# Two-tone renormalisation of tunnelling in a double quantum dot

## Problem

One electron occupies a model semiconductor double quantum dot. The model has two orthonormal states, $|L\rangle$ and $|R\rangle$, no static bias between them and no coupling to an environment. Write $\sigma_z=|L\rangle\langle L|-|R\rangle\langle R|$, $\sigma_+=|L\rangle\langle R|$, $\sigma_-=\sigma_+^\dagger$ and $\sigma_x=\sigma_++\sigma_-$. Two tones on a gate modulate the energy difference between the dots:

$$H=\frac{\Delta}{2}\sigma_x+\frac12\left(A_1\cos\theta_1+A_2\cos\theta_2\right)\sigma_z,\qquad \theta_1=\omega_1t,\quad\theta_2=\omega_2t+\varphi.\tag{1}$$

The undriven tunnel splitting has the assumed value $\Delta$ = 0.4 µeV. A voltage amplitude $V_j$ produces the bias amplitude $A_j=eaV_j$, where $e$ is the elementary charge and the lever arm has the assumed value $a$ = 0.1. All results below belong to this model.

The first tone has $f_1=\omega_1/2\pi$ = 20 GHz and $V_1$ = 1.5 mV. The second tone has two settings.

- **Case I:** $f_2=\tau f_1$ with $\tau=(1+\sqrt5)/2$, so $f_2$ = 32.36 GHz. The amplitude is $\tau/2$ times that of case II, so $V_2$ = 1.62 mV.
- **Case II:** $f_2=2f_1$ and $V_2$ = 2.0 mV, with $\varphi=0$ or $\varphi=\pi/2$.

The electron is in $|L\rangle$ at $t=0$.

(a) Construct a time-independent eigenvalue problem for the two-tone drive, and find the ambiguity of its eigenvalues.

(b) Derive the splitting to first order in $\Delta$. Evaluate it, and the time needed to reach $|R\rangle$, in both cases.

(c) Bound the error of the predicted motion, and check the splittings by diagonalisation.

(d) With the second tone unchanged, find a value of $V_1$ that cancels the first-order splitting in case I, and one that does so in case II at $\varphi=0$. Bound the probability of finding the electron in $|R\rangle$ after 20 ns.

(e) In case II at $\varphi=\pi/2$, let $f_2$ be off by at most 100 kHz, with $V_2/f_2$ unchanged. Decide which splitting governs the first transfer.

## Solution

### (a) The operator on the torus

**Where the derivatives come from.** Regard $\theta=(\theta_1,\theta_2)$ as two independent coordinates. Then $H(\theta)$ is $2\pi$-periodic in each, whether or not $H(t)$ has a period. On two-component functions with the same periodicity define

$$K=H(\theta)-i\hbar\left(\omega_1\frac{\partial}{\partial\theta_1}+\omega_2\frac{\partial}{\partial\theta_2}\right).\tag{2}$$

Suppose that $Ku=\varepsilon u$ for a differentiable $u(\theta)$, and put $\psi(t)=e^{-i\varepsilon t/\hbar}u(\theta(t))$, with $\theta(t)$ from Eq. (1). The chain rule gives

$$i\hbar\frac{d\psi}{dt}=e^{-i\varepsilon t/\hbar}\left[\varepsilon+i\hbar\left(\omega_1\partial_{\theta_1}+\omega_2\partial_{\theta_2}\right)\right]u=H\psi .$$

Each eigenfunction of $K$ therefore yields a solution of the Schrödinger equation. The derivative term in $K$ cancels the change of $u$ caused by the motion of the two angles. The eigenvalue $\varepsilon$ is the quasienergy.

**What "modulo" means with two frequencies.** For a pair of integers $n=(n_1,n_2)$, write $n\cdot\theta=n_1\theta_1+n_2\theta_2$ and $n\cdot\omega=n_1\omega_1+n_2\omega_2$. The function $e^{in\cdot\theta}u$ is again periodic, and

$$K\left(e^{in\cdot\theta}u\right)=\left(\varepsilon+\hbar\,n\cdot\omega\right)e^{in\cdot\theta}u .\tag{3}$$

It yields the same $\psi(t)$ up to the constant factor $e^{in_2\varphi}$. The quasienergy is thus defined modulo $\hbar(n_1\omega_1+n_2\omega_2)$.

In case II these shifts are the multiples of $\hbar\omega_1$. In case I they are dense on the real line, by Kronecker's theorem, so the smallest distance between levels cannot serve as a splitting. A branch has to be named. Here the splitting $\Delta_{\rm eff}$ is the difference between the two eigenvalues that emerge from $\varepsilon=0$ as $\Delta$ is switched on, taken to first order in $\Delta$.

### (b) The renormalised splitting

**The drive need not be weak.** It can be removed for any amplitude by the unitary transformation

$$Q=e^{-i\Phi\sigma_z/2},\qquad \Phi=z_1\sin\theta_1+z_2\sin\theta_2,\qquad z_j=\frac{A_j}{\hbar\omega_j}.$$

Acting on $Q$, the derivative term of Eq. (2) produces $-\tfrac12(A_1\cos\theta_1+A_2\cos\theta_2)\sigma_zQ$, which cancels the bias. Since $Q^\dagger\sigma_+Q=e^{i\Phi}\sigma_+$, the operator $K'=Q^\dagger KQ$ has the form (2) with $H$ replaced by

$$H'=\frac{\Delta}{2}\left(e^{i\Phi}\sigma_++e^{-i\Phi}\sigma_-\right).\tag{4}$$

The matrix $Q$ is periodic in both angles, so it leaves the quasienergies unchanged. It is diagonal, so it also leaves the dot populations unchanged. No factor of 2 appears in $z_j$, because each level moves with amplitude $A_j/2$ and tunnelling picks up the difference of the two phases.

**Which Fourier terms survive.** The Jacobi–Anger expansion $e^{iz\sin\theta}=\sum_mJ_m(z)e^{im\theta}$, where $J_m$ is the Bessel function of the first kind, gives

$$e^{i\Phi}=\sum_nc_ne^{in\cdot\theta},\qquad c_n=J_{n_1}(z_1)J_{n_2}(z_2).\tag{5}$$

At $\Delta=0$ the eigenfunctions of $K'$ are $e^{in\cdot\theta}|L\rangle$ and $e^{in\cdot\theta}|R\rangle$, with eigenvalue $\hbar\,n\cdot\omega$. Call a pair $n$ resonant if $n\cdot\omega=0$. The resonant pairs span the eigenspace at zero, and first-order degenerate perturbation theory projects $H'$ onto it. A term of Eq. (5) connects two resonant pairs if and only if its own index is resonant. The projection is therefore

$$H_{\rm eff}=\frac{\Delta}{2}\left(G\sigma_++G^*\sigma_-\right),\qquad G=\sum_{n\cdot\omega=0}c_ne^{in\cdot\theta},\qquad \Delta_{\rm eff}=\Delta|G|.\tag{6}$$

The last equality follows from the eigenvalues $\pm\Delta|G|/2$. Along the path $\theta(t)$ the resonant terms are constant and all others oscillate, so $G$ is the long-time average of $e^{i\Phi}$. In particular $|G|\le1$.

**Why the incommensurate result factorises.** If $\omega_2/\omega_1$ is irrational, $n\cdot\omega=0$ forces $n_1=n_2=0$. One term remains:

$$\Delta_{\rm eff}=\Delta\left|J_0(z_1)J_0(z_2)\right|.\tag{7}$$

The phase $\varphi$ has dropped out.

**Where the phase hides in an operator that does not contain it.** For $\omega_2=2\omega_1$ the resonant pairs are $n=(-2k,k)$ with integer $k$. Their exponentials are $e^{ik(\theta_2-2\theta_1)}$. The derivative $\partial_{\theta_1}+2\partial_{\theta_2}$ annihilates $\theta_2-2\theta_1$, so this combination is conserved by $K$, and Eq. (1) fixes its value at $\varphi$. The torus separates into closed orbits, each with its own pair of quasienergies. With $J_{-2k}=J_{2k}$,

$$G(\varphi)=\sum_{k=-\infty}^{\infty}J_{2k}(z_1)J_k(z_2)e^{ik\varphi},\qquad\Delta_{\rm eff}=\Delta|G(\varphi)|.\tag{8}$$

The term $k=0$ is the incommensurate result. Each other term exchanges $2k$ quanta of the first tone for $k$ quanta of the second, at no cost in energy.

**The sum is complex.** Pair $k$ with $-k$ and use $J_{-k}=(-1)^kJ_k$:

$$\begin{aligned}\operatorname{Re}G&=J_0(z_1)J_0(z_2)+2\sum_{k=2,4,\dots}J_{2k}(z_1)J_k(z_2)\cos k\varphi,\\ \operatorname{Im}G&=2\sum_{k=1,3,\dots}J_{2k}(z_1)J_k(z_2)\sin k\varphi .\end{aligned}\tag{9}$$

At $\varphi=0$ the odd terms cancel in pairs. At $\varphi=\pi/2$ they add in quadrature to the even ones.

**The phase depends on the cosine convention.** A drive written as $A_1\sin\omega_1t+A_2\sin(2\omega_1t+\varphi_s)$ has $\theta_1=\omega_1t-\pi/2$ and $\theta_2=2\omega_1t+\varphi_s-\pi/2$. Hence $\varphi=\varphi_s+\pi/2$ must be inserted in Eq. (8). Two sines with $\varphi_s=0$ give the value $G(\pi/2)$.

**From splitting to motion.** Because $H_{\rm eff}^2=(\Delta_{\rm eff}/2)^2$, the propagator $U_0=e^{-iH_{\rm eff}t/\hbar}$ gives the probability of being in the right dot and the first transfer time as

$$P_R(t)=\sin^2\frac{\Delta_{\rm eff}t}{2\hbar},\qquad t_*=\frac{\pi\hbar}{\Delta_{\rm eff}}=\frac{h}{2\Delta_{\rm eff}}.\tag{10}$$

**The numbers.** The first tone has

$z_1=eaV_1/hf_1$ = (150 µeV)/(82.7 µeV) = 1.813.

In case II the second has

$z_2=eaV_2/hf_2$ = (200 µeV)/(165.4 µeV) = 1.209.

Case I has the same $V_2/f_2$, and so the same $z_2$. The leading ingredients of Eq. (9) are $J_0(z_1)$ = 0.332, $J_0(z_2)$ = 0.667, $2J_2(z_1)J_1(z_2)$ = 0.310 and $2J_4(z_1)J_2(z_2)$ = 0.00770. Equations (7), (8) and (10), with $|k|\le8$ in the sum, give the following.

| Setting | $\operatorname{Re}G$ | $\operatorname{Im}G$ | $\Delta_{\rm eff}$ (µeV) | $\Delta_{\rm eff}/h$ (MHz) | $t_*$ (ns) |
|---|---|---|---|---|---|
| I | 0.221 | 0 | 0.0886 | 21.4 | 23.3 |
| II, $\varphi=0$ | 0.229 | 0 | 0.0916 | 22.2 | 22.6 |
| II, $\varphi=\pi/2$ | 0.214 | 0.310 | 0.151 | 36.4 | 13.7 |

At fixed amplitudes and frequencies, turning $\varphi$ from $0$ to $\pi/2$ multiplies the splitting by 1.64.

### (c) What "fast" has to mean

**The discarded terms set the condition.** They oscillate at the combination frequencies $n\cdot\omega$, and these can be small even when both tones are fast. The following bound takes all of them into account, and it does not presuppose that $K$ has eigenfunctions.

Let $U(t)$ be the propagator of $H'$ along $\theta(t)$, and define

$$W(t)=\frac{\Delta}{2\hbar}\left(w\sigma_++w^*\sigma_-\right),\qquad w=\sum_{n\cdot\omega\ne0}\frac{c_ne^{in\cdot\theta(t)}}{i\,n\cdot\omega}.$$

Then $\hbar\dot W=H'-H_{\rm eff}$. In the operator norm $\|W\|\le\eta$, where

$$\eta=\frac{\Delta}{2\hbar\omega_1}S,\qquad S=\sum_{n\cdot\omega\ne0}\frac{|c_n|}{|n_1+n_2\,\omega_2/\omega_1|},\tag{11}$$

provided that $S$ converges. The two Schrödinger equations give

$$\frac{d}{dt}\left(U_0^\dagger U\right)=-\frac{i}{\hbar}U_0^\dagger\left(H'-H_{\rm eff}\right)U=-iU_0^\dagger\dot WU.\tag{12}$$

Integration by parts turns this into

$$U_0^\dagger U-1=-i\left[U_0^\dagger WU\right]_0^t-\frac1\hbar\int_0^tU_0^\dagger\left(H_{\rm eff}W-WH'\right)U\,dt'.$$

The propagators are unitary, $\|H'\|=\Delta/2$ and $\|H_{\rm eff}\|=\Delta|G|/2$. Each of the two boundary terms has norm at most $\eta$, so

$$\|U-U_0\|\le B(t)=\eta\left[2+(1+|G|)\frac{\Delta t}{2\hbar}\right].\tag{13}$$

Within the closed two-state model at zero static bias, Eq. (10) therefore holds with an error in the amplitudes of at most $B(t)$. The drive is fast, for an observation time $t$, when $B(t)\ll1$. At $t_*$ the amplitude to remain in $|L\rangle$ vanishes under $U_0$, so the probability of remaining there under the full Hamiltonian obeys $P_L(t_*)\le B(t_*)^2$.

**Why the small denominators do no harm here.** In case II each denominator in $S$ is a positive integer. In case I use $\tau^2=\tau+1$ to obtain

$$(n_1+\tau n_2)(n_1-n_2/\tau)=n_1^2+n_1n_2-n_2^2 .$$

For $n\ne(0,0)$ neither factor vanishes, because $\tau$ is irrational. The right side is then a nonzero integer, and

$$\frac{1}{|n_1+\tau n_2|}\le|n_1-n_2/\tau|\le|n_1|+|n_2| .$$

The reciprocal denominators grow at most linearly, whereas $|J_m(z)|\le(|z|/2)^{|m|}/|m|!$ for real $z$. Thus $S$ converges in both cases.

The prefactor in Eq. (11) is $\Delta/2\hbar\omega_1$ = 0.00242. Summing over $|n_1|\le10$ and $|n_2|\le8$ gives:

| Setting | $S$ | $\eta$ | $B(t_*)$ | Upper bound on $P_L(t_*)$ |
|---|---|---|---|---|
| I | 3.88 | 0.00937 | 0.0999 | 0.00999 |
| II, $\varphi=0$ | 2.46 | 0.00595 | 0.0621 | 0.00385 |
| II, $\varphi=\pi/2$ | 2.46 | 0.00595 | 0.0461 | 0.00213 |

**A check that uses no Bessel function.** Insert $u=\sum_nu_ne^{in\cdot\theta}$ into Eq. (2). With $e_1=(1,0)$ and $e_2=(0,1)$,

$$\left(\hbar\,n\cdot\omega+\frac\Delta2\sigma_x\right)u_n+\frac{\sigma_z}{4}\sum_{j=1}^2A_j\left(u_{n-e_j}+u_{n+e_j}\right)=\varepsilon u_n .$$

The drive reverses both $\sigma_x$ and $(-1)^{n_1+n_2}$, so their product $p=\pm1$ is conserved. Each sector is a scalar matrix with diagonal entries $\hbar\,n\cdot\omega+p(-1)^{n_1+n_2}\Delta/2$ and neighbour couplings $A_j/4$. For case I, keep $|n_1|,|n_2|\le4$. The central eigenvalues of the two sectors differ by 0.08857 µeV, against 0.08857 µeV from Eq. (7).

For case II, set $\theta_2=2\theta_1+\varphi$ and expand in the single angle $\theta_1$:

$$\left(m\hbar\omega_1+\frac\Delta2\sigma_x\right)u_m+\frac{\sigma_z}{4}\left[A_1(u_{m-1}+u_{m+1})+A_2\left(e^{i\varphi}u_{m-2}+e^{-i\varphi}u_{m+2}\right)\right]=\varepsilon u_m .$$

With $|m|\le12$, the two central eigenvalues differ by 0.09165 µeV at $\varphi=0$ and by 0.1505 µeV at $\varphi=\pi/2$. Equation (8) gives 0.09165 µeV and 0.1505 µeV.

### (d) Cancelling the splitting

**One condition or two.** In case I a zero of either Bessel factor cancels the first-order splitting, whatever the amplitude of the other tone. The first zero of $J_0$ is $z_1$ = 2.405, which requires

$V_1=z_1hf_1/ea$ = 1.989 mV.

In case II the real and imaginary parts of Eq. (9) must vanish together. At $\varphi=0$ the imaginary part is identically zero, and one equation remains. Solving $G(0)=0$ between $z_1=2$ and $z_1=3$ gives $z_1$ = 2.472, or $V_1$ = 2.045 mV. The even terms with $k\ne0$ have moved the root away from the zero of $J_0$.

The setting found for case I does not carry over to case II. At the first zero of $J_0(z_1)$ and $\varphi=\pi/2$, Eq. (8) leaves a splitting of 0.173 µeV, all of it from the terms with $k\ne0$.

The incommensurate splitting of Eq. (7) is compared in the figure with the commensurate splitting of Eq. (8) at $\varphi=0$ and $\varphi=\pi/2$, as $V_1$ is varied with $\Delta$ = 0.4 µeV, $f_1$ = 20 GHz and $z_2$ = 1.209 held fixed. The three curves start together at $V_1=0$ and separate as the terms with $k\ne0$ grow. Case I and case II at $\varphi=0$ fall to zero at the neighbouring amplitudes 1.989 mV and 2.045 mV, whereas at $\varphi=\pi/2$ the real and imaginary parts of $G$ do not vanish together and the splitting stays open over the whole range shown.

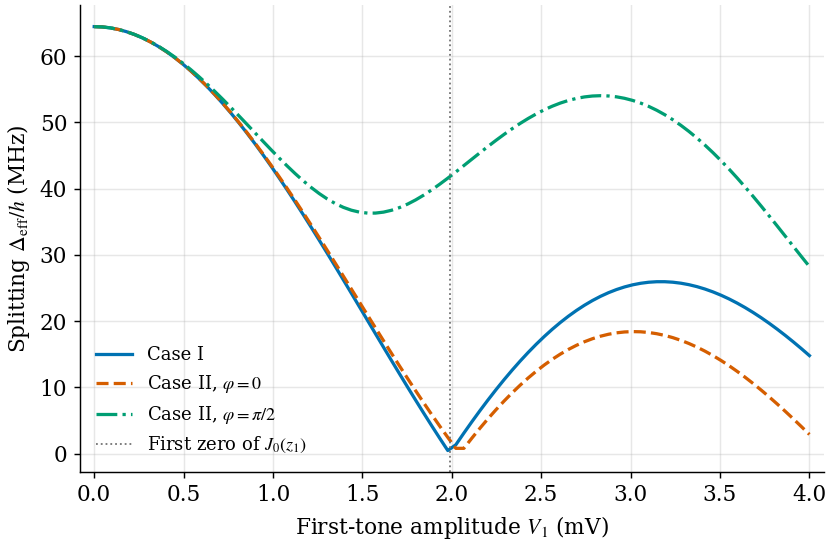

**How long the electron is held.** When $G=0$ the propagator $U_0$ is the identity, and Eq. (13) becomes

$$P_R(t)\le\eta^2\left(2+\frac{\Delta t}{2\hbar}\right)^2 .$$

The sum $S$ must be evaluated again at the new $z_1$. This gives $\eta$ = 0.0103 in case I and $\eta$ = 0.00608 in case II. After 20 ns, $P_R$ is at most 0.00688 and 0.00241, respectively. Without the drive, the electron would have reached the right dot after $h/2\Delta$ = 5.17 ns.

### (e) How the two formulas join

**The motion is continuous in the frequency.** Irrational ratios lie arbitrarily close to 2, yet Eqs. (7) and (8) give different splittings. To compare them at a finite time, put $\omega_2=2\omega_1+\delta$ with $z_2$ fixed. The phase $\Phi$ changes by at most $z_2|\delta|t$, so $H'$ changes in norm by at most $\Delta z_2|\delta|t/2$. Apply the first equality of Eq. (12) to the detuned propagator $U_\delta$ and the tuned propagator $U$, and integrate:

$$\|U_\delta-U\|\le C(t)=\frac{\Delta z_2|\delta|t^2}{4\hbar}.\tag{14}$$

For $|\delta|/2\pi$ = 100 kHz and the transfer time $t_*$ = 13.7 ns of case II at $\varphi=\pi/2$, this is $C$ = 0.0218. By the triangle inequality, for every detuning in the stated range,

$P_R(t_*)\ge1-(B+C)^2$ = 0.9954.

Equation (7) would predict $P_R$ = 0.637 at that time, which violates the bound. The first transfer is therefore governed by the commensurate splitting, 0.151 µeV, even if the detuned frequency ratio is irrational.

**Why irrationality is not enough.** For $\delta\ne0$ the pairs $n=\pm(-2,1)$ cease to be resonant and enter Eq. (11) with $|n\cdot\omega|=|\delta|$. These two terms give

$$\eta\ge\frac{\delta_c}{|\delta|},\qquad\delta_c=\frac{\Delta}{\hbar}\left|J_2(z_1)J_1(z_2)\right| .$$

Here $\delta_c/2\pi$ = 15.0 MHz. For Eq. (13) to justify the incommensurate formula near the ratio 2, it is necessary that $|\delta|\gg\delta_c$. At a detuning of 100 kHz, $\eta$ is instead at least 150.

**A random phase is not an incommensurate drive.** Suppose that $\omega_2=2\omega_1$ and that $\varphi$ is constant during each run but uniformly distributed between runs. The mean of $G(\varphi)$ is the $k=0$ term, $J_0(z_1)J_0(z_2)$. Each run, however, oscillates with the splitting $\Delta|G(\varphi)|$, and Parseval's theorem gives

$$\left\langle\Delta_{\rm eff}^2\right\rangle_\varphi=\Delta^2\sum_{k=-\infty}^{\infty}J_{2k}(z_1)^2J_k(z_2)^2 .$$

At the original amplitudes the root-mean-square splitting is 0.125 µeV, larger than the incommensurate value of 0.0886 µeV. Equation (7) averages the complex tunnelling amplitude over the relative phase within a single run, before the modulus is taken.